\section{Regeneration time constant and logarithmic sensing time}

A sense latch consists of two identical inverters, each driving the input of the other. Call the output nodes $A$ and $B$. Each node has a constant capacitance $C$ to ground, and a constant capacitance $C_c$ connects $A$ to $B$. Capacitance to any other fixed potential is counted in $C$. From $t=0$ on, the supply rails are held at $0$ and $V_{DD}$, gates draw no direct current, and the isolation switches towards the bitlines carry no current.

The balanced point is the state in which both nodes sit at $V_{DD}/2$. Deviations from it are $a(t)$ at node $A$ and $b(t)$ at node $B$. Their difference and mean are
\begin{equation}
v=a-b,\qquad s=\tfrac12(a+b).
\label{eq:modes}
\end{equation}
The current $i_A$ is the total transistor current flowing into node $A$, and $i_B$ is that flowing into node $B$. The differential signal starts at $v_0>0$ and is to reach $v_1>v_0$. A negative start is covered by exchanging the names of the nodes.

\subsection*{Problem 1: the current of one inverter}

Each inverter has an n-channel transistor with its source at ground and a p-channel transistor with its source at $V_{DD}$. Both have the gain factor $\beta$, the threshold magnitude $V_t>0$ and the channel-length parameter $\lambda>0$. In saturation the magnitude of the drain current is
\begin{equation}
I=\frac{\beta}{2}\,V_{\mathrm{ov}}^2\,(1+\lambda V_{DS}),
\label{eq:square}
\end{equation}
where $V_{\mathrm{ov}}$ is the gate--source voltage magnitude minus $V_t$, and $V_{DS}$ is the drain--source voltage magnitude. Let the inverter input be at $V_{DD}/2+u$ and its output at $V_{DD}/2+w$. Find the current $i(u,w)$ into the output node, and identify the transconductance and the output conductance.

\paragraph{Solution.} Define the gate overdrive at balance,
\begin{equation}
V_o=\frac{V_{DD}}{2}-V_t ,
\end{equation}
and take $V_o>0$. Raising the input by $u$ increases the overdrive of the n-channel transistor to $V_o+u$ and reduces that of the p-channel transistor to $V_o-u$. Raising the output by $w$ changes the two drain--source voltages to $V_{DD}/2+w$ and $V_{DD}/2-w$. The p-channel current enters the node and the n-channel current leaves it, so
\begin{equation}
\begin{aligned}
i(u,w)=\frac{\beta}{2}\Big[&(V_o-u)^2\big(1+\tfrac12\lambda V_{DD}-\lambda w\big)\\
&-(V_o+u)^2\big(1+\tfrac12\lambda V_{DD}+\lambda w\big)\Big].
\end{aligned}
\end{equation}
The difference of the squares is $-4V_ou$, and their sum is $2V_o^2+2u^2$. Therefore
\begin{equation}
i(u,w)=-g_m u-g_o w-\beta\lambda u^2w,
\label{eq:current}
\end{equation}
with
\begin{equation}
g_m=2\beta V_o\Big(1+\frac{\lambda V_{DD}}{2}\Big),\qquad
g_o=\beta\lambda V_o^2 .
\label{eq:gmgo}
\end{equation}
At $u=w=0$ the current vanishes, which confirms that the balanced point is an equilibrium. The coefficient $g_m$ is the sum of the transconductances of the two transistors, and $g_o$ is the sum of their output conductances. The quadratic terms have cancelled because the transistors are matched. The lowest nonlinear term is cubic.

\subsection*{Problem 2: the range of the current formula}

Find the node voltages for which all four transistors of the latch conduct in saturation. Express the result for a purely differential state, $a=v/2$ and $b=-v/2$.

\paragraph{Solution.} Conduction requires positive overdrives, hence $|u|<V_o$. Saturation requires a drain--source voltage at least as large as the overdrive. For the n-channel transistor this reads
\begin{equation}
\frac{V_{DD}}{2}+w\ge V_o+u
\quad\Longrightarrow\quad u-w\le V_t ,
\end{equation}
because $V_{DD}/2-V_o=V_t$. For the p-channel transistor,
\begin{equation}
\frac{V_{DD}}{2}-w\ge V_o-u
\quad\Longrightarrow\quad w-u\le V_t .
\end{equation}
The inverter driving $A$ has $u=b$ and $w=a$; the inverter driving $B$ has $u=a$ and $w=b$. All conditions together are
\begin{equation}
|a|<V_o,\qquad |b|<V_o,\qquad |a-b|\le V_t .
\end{equation}
For a purely differential state they reduce to
\begin{equation}
|v|<2V_o\quad\text{and}\quad |v|\le V_t .
\label{eq:range}
\end{equation}
The tighter of these two limits sets the largest differential signal to which equation \eqref{eq:current} may be applied.

\subsection*{Problem 3: the coupled node equations}

Keep the terms of first order in the deviations and write the equations of motion of both nodes. Include the charge on the mutual capacitance.

\paragraph{Solution.} The charge that the deviations place on the capacitor plates connected to $A$ is $Ca+C_c(a-b)$. For $B$ it is $Cb+C_c(b-a)$. Charge conservation equates the rate of change of each charge to the transistor current into that node. To first order, equation \eqref{eq:current} gives $i_A=-g_mb-g_oa$ and $i_B=-g_ma-g_ob$. Hence
\begin{equation}
\begin{aligned}
(C+C_c)\dot a-C_c\dot b&=-g_oa-g_mb,\\
(C+C_c)\dot b-C_c\dot a&=-g_ob-g_ma .
\end{aligned}
\label{eq:nodes}
\end{equation}

These equations do not depend on the square-law model beyond the values of $g_m$ and $g_o$. For any pair of identical inverters with a differentiable current $i(u,w)$ and $i(0,0)=0$, the first-order expansion has the same form, with
\begin{equation}
g_m=-\left.\frac{\partial i}{\partial u}\right|_{0},\qquad
g_o=-\left.\frac{\partial i}{\partial w}\right|_{0}.
\end{equation}
Problems 4 and 5 therefore hold for every such pair, provided that the deviations remain in the range where the first-order current is used.

\subsection*{Problem 4: the growing mode and its time constant}

Decouple equations \eqref{eq:nodes}. Find the condition for regeneration, the time constant of the differential signal and the motion of the mean.

\paragraph{Solution.} Subtract the second equation from the first. On the left, the coefficient of $\dot a$ is $C+2C_c$, and that of $\dot b$ is its negative. On the right, the coefficient of $a$ is $g_m-g_o$, and that of $b$ is its negative. Thus
\begin{equation}
(C+2C_c)\,\dot v=(g_m-g_o)\,v .
\label{eq:diff}
\end{equation}
Now add the equations. The mutual capacitance cancels, and division by two gives
\begin{equation}
C\,\dot s=-(g_m+g_o)\,s .
\label{eq:common}
\end{equation}

The factor two in equation \eqref{eq:diff} has a direct interpretation. In a differential state node $A$ moves by $v/2$ while $B$ moves by $-v/2$. The voltage across $C_c$ is then $v$, twice the displacement of either node. The charge at $A$ is
\begin{equation}
C\frac v2+C_cv=(C+2C_c)\frac v2 ,
\end{equation}
so each node behaves as if it had the capacitance $C+2C_c$ to ground. In a common displacement there is no voltage across $C_c$, which explains its absence from equation \eqref{eq:common}.

The difference grows if
\begin{equation}
g_m>g_o .
\label{eq:growth}
\end{equation}
Its solution is
\begin{equation}
v(t)=v_0e^{t/\tau},\qquad
\tau=\frac{C+2C_c}{g_m-g_o}.
\label{eq:tau}
\end{equation}
The output conductances reduce the net regenerative conductance, and the mutual capacitance increases the charge to be supplied. Both lengthen $\tau$.

The mean obeys
\begin{equation}
s(t)=s(0)e^{-t/\tau_s},\qquad
\tau_s=\frac{C}{g_m+g_o}.
\label{eq:taus}
\end{equation}
It decays while the difference grows. Since $s$ does not enter equation \eqref{eq:diff}, a displacement common to both nodes does not change the growth of $v$ in the first-order description.

The square-law latch satisfies the growth condition for every positive $V_o$, $V_t$ and $\lambda$. With $V_{DD}=2(V_o+V_t)$, equations \eqref{eq:gmgo} give
\begin{equation}
\frac{g_m}{g_o}=2+\frac{2V_t}{V_o}+\frac{2}{\lambda V_o}>2 .
\label{eq:ratio}
\end{equation}

\subsection*{Problem 5: the logarithmic sensing time}

Find the time $t_s$ in which the difference grows from $v_0$ to $v_1$ under equation \eqref{eq:diff}. Determine how it responds to a weaker initial signal and to added capacitance. Also find the initial signal needed when the available time is fixed.

\paragraph{Solution.} Separate the variables in $\dot v=v/\tau$ and integrate between the two levels:
\begin{equation}
t_s=\tau\int_{v_0}^{v_1}\frac{dv}{v}
=\tau\ln\frac{v_1}{v_0}.
\label{eq:time}
\end{equation}
Equal ratios of voltage take equal times. Growth by a factor of ten takes $\tau\ln10$, whatever the starting level within the linear range.

If the initial difference is divided by $r>1$ while $v_1$ stays fixed, the additional time is
\begin{equation}
\Delta t_s=\tau\ln r .
\end{equation}
Halving the signal thus costs $\tau\ln2$. For an infinitesimal change, differentiation gives
\begin{equation}
\frac{\partial t_s}{\partial v_0}=-\frac{\tau}{v_0}.
\end{equation}
One millivolt of lost signal costs more time when the signal is already small. As $v_0$ tends to zero from above, $t_s$ grows without bound: a perfectly balanced noiseless latch remains at its equilibrium.

At fixed $v_0$, $v_1$, $g_m$ and $g_o$, the sensitivities to capacitance are
\begin{equation}
\frac{\partial t_s}{\partial C}=\frac{\ln(v_1/v_0)}{g_m-g_o},\qquad
\frac{\partial t_s}{\partial C_c}=2\,\frac{\partial t_s}{\partial C}.
\end{equation}
Here a change of $C$ means the same change at both nodes. An increment of mutual capacitance therefore costs twice as much time as an equal increment to ground at each node.

If the latch must reach $v_1$ by a prescribed time $t_r$, inversion of equation \eqref{eq:time} gives the smallest sufficient initial difference,
\begin{equation}
v_{\min}=v_1e^{-t_r/\tau}.
\label{eq:vmin}
\end{equation}
A longer decision time reduces this requirement exponentially.

\subsection*{Problem 6: the cubic term and the linear law}

Return to the square-law latch and retain the cubic term of equation \eqref{eq:current}. Start from a purely differential state and remain within conditions \eqref{eq:range}. Find the sensing time and its difference from equation \eqref{eq:time}.

\paragraph{Solution.} The current is odd: $i(-u,-w)=-i(u,w)$. In the state $a=v/2$, $b=-v/2$ this gives $i_B=-i_A$. The sum of the node equations then gives $\dot s=0$, so the motion remains purely differential. At node $A$, substitute $u=-v/2$ and $w=v/2$:
\begin{equation}
i_A=\frac12(g_m-g_o)v-\frac{\beta\lambda}{8}v^3 .
\end{equation}
The difference $i_A-i_B$ is $2i_A$, and the differential equation becomes
\begin{equation}
(C+2C_c)\dot v=(g_m-g_o)v-\frac{\beta\lambda}{4}v^3 .
\end{equation}
Define
\begin{equation}
\kappa=\frac{\beta\lambda}{4(g_m-g_o)} .
\end{equation}
Then $\tau\dot v=v(1-\kappa v^2)$. Before integrating, check that the right-hand side stays positive. From $v<2V_o$ and $g_o=\beta\lambda V_o^2$,
\begin{equation}
\kappa v^2<\frac{g_o}{g_m-g_o}<1,
\end{equation}
where the last inequality follows from equation \eqref{eq:ratio}. The difference therefore continues to grow throughout the permitted range.

Partial fractions give
\begin{equation}
\frac{1}{v(1-\kappa v^2)}=\frac1v+\frac{\kappa v}{1-\kappa v^2}.
\end{equation}
Integration from $v_0$ to $v_1$ yields
\begin{equation}
t_3=\tau\left[\ln\frac{v_1}{v_0}
+\frac12\ln\frac{1-\kappa v_0^2}{1-\kappa v_1^2}\right].
\label{eq:cubic}
\end{equation}
The second logarithm is positive because $v_1>v_0$. The cubic term slows the latch, and the linear law underestimates the time by
\begin{equation}
t_3-t_s=\frac{\tau}{2}
\ln\frac{1-\kappa v_0^2}{1-\kappa v_1^2}.
\label{eq:error}
\end{equation}
When $\kappa v_1^2$ tends to zero, this difference tends to zero and equation \eqref{eq:time} is recovered.

\subsection*{Problem 7: an isolated latch with small internal nodes}

A DRAM sense latch is disconnected from its bitlines after a differential signal of 50~mV has been transferred to its internal nodes. Each node has 5~fF to ground. The signal must reach 300~mV. Use a model latch with the following assumed parameters: mutual capacitance 1~fF, supply voltage 1.1~V, threshold magnitude 0.35~V, gain factor 0.4~mA/V$^2$ and channel-length parameter 0.2~V$^{-1}$. The mean of the node voltages starts at $V_{DD}/2$.

(a) Check the range and find $\tau$ and $t_s$. (b) Evaluate the effect of the cubic term. (c) Find the smallest initial difference that reaches the target within 100~ps. (d) Repeat the timing for a latch whose isolation switches remain closed, with an assumed bitline capacitance of 50~fF added from each node to ground. Neglect switch and bitline resistance and coupling between the bitlines in this comparison, and keep the same initial difference.

\paragraph{Solution.} (a) The overdrive at balance is $V_o=$ 0.200~V. Conditions \eqref{eq:range} require a difference below $2V_o=$ 0.400~V and no larger than $V_t=$ 0.35~V. The target satisfies both, and so does every smaller signal on the way to it.

Equations \eqref{eq:gmgo} give a total transconductance of 0.178~mA/V and the ratio $g_m/g_o=$ 55.5. The net regenerative conductance $g_m-g_o$ is 0.174~mA/V. The capacitance seen by the differential mode is
\begin{equation}
C+2C_c=7\ \mathrm{fF}.
\end{equation}
Equation \eqref{eq:tau} then gives
\begin{equation}
\tau=40.1\ \mathrm{ps},
\end{equation}
and equation \eqref{eq:time} gives
\begin{equation}
t_s=\tau\ln\frac{v_1}{v_0}=71.9\ \mathrm{ps}.
\end{equation}
Halving the initial signal would add 27.8~ps. By equation \eqref{eq:taus}, a small common displacement would decay with the time constant 27.7~ps.

(b) With the cubic term, equation \eqref{eq:cubic} gives $t_3=$ 72.12~ps. The increase over the linear result is 0.28\,\%. For this model latch and this target, the linear law therefore underestimates the sensing time by less than one percent.

(c) From equation \eqref{eq:vmin}, the smallest sufficient initial difference under the linear law is
\begin{equation}
v_{\min}=24.8\ \mathrm{mV}.
\end{equation}
The transferred signal exceeds this value, so the isolated latch reaches its target in time.

(d) The bitline capacitance adds to $C$, while the transistor conductances and $C_c$ stay the same. The time constant becomes
\begin{equation}
\tau_B=\frac{C+C_B+2C_c}{g_m-g_o}=327\ \mathrm{ps},
\end{equation}
and the sensing time becomes 586~ps. Both times are longer by the factor
\begin{equation}
\frac{\tau_B}{\tau}=1+\frac{C_B}{C+2C_c}=8.14.
\end{equation}
To reach the same target within 100~ps, the loaded latch would need an initial difference of 221~mV. This exceeds the available signal, so the loaded latch misses the time limit that the isolated latch meets. In this model, isolation shortens sensing by removing capacitance from the regenerative nodes; the logarithm of the required voltage ratio is the same in both cases.

The curve for the isolated latch meets the time limit at an initial difference of 24.8 mV, whereas the curve with connected bitlines meets it only at 221 mV. Plotted is the sensing time $t_s$ of the linear law against $v_0$, with the target held at 300 mV and the conductances and capacitances of the model latch fixed. At the transferred signal of 50 mV, the isolated latch lies below the limit and the loaded latch above it.

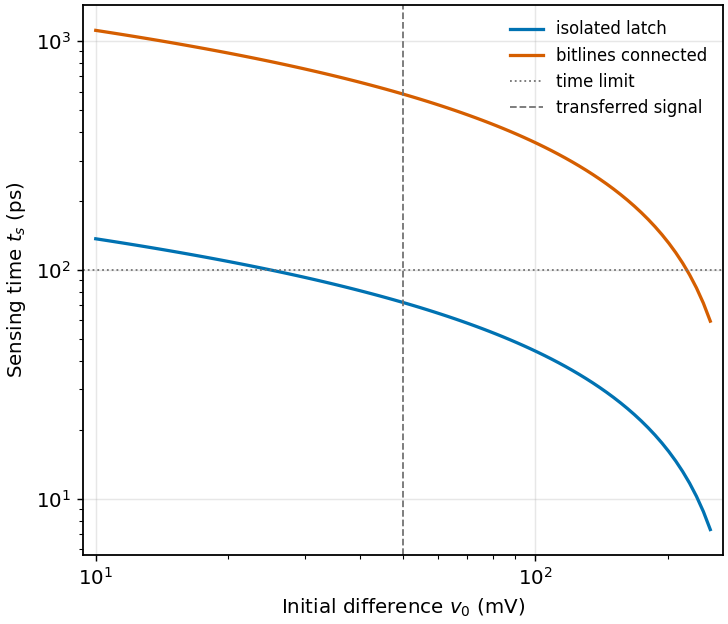

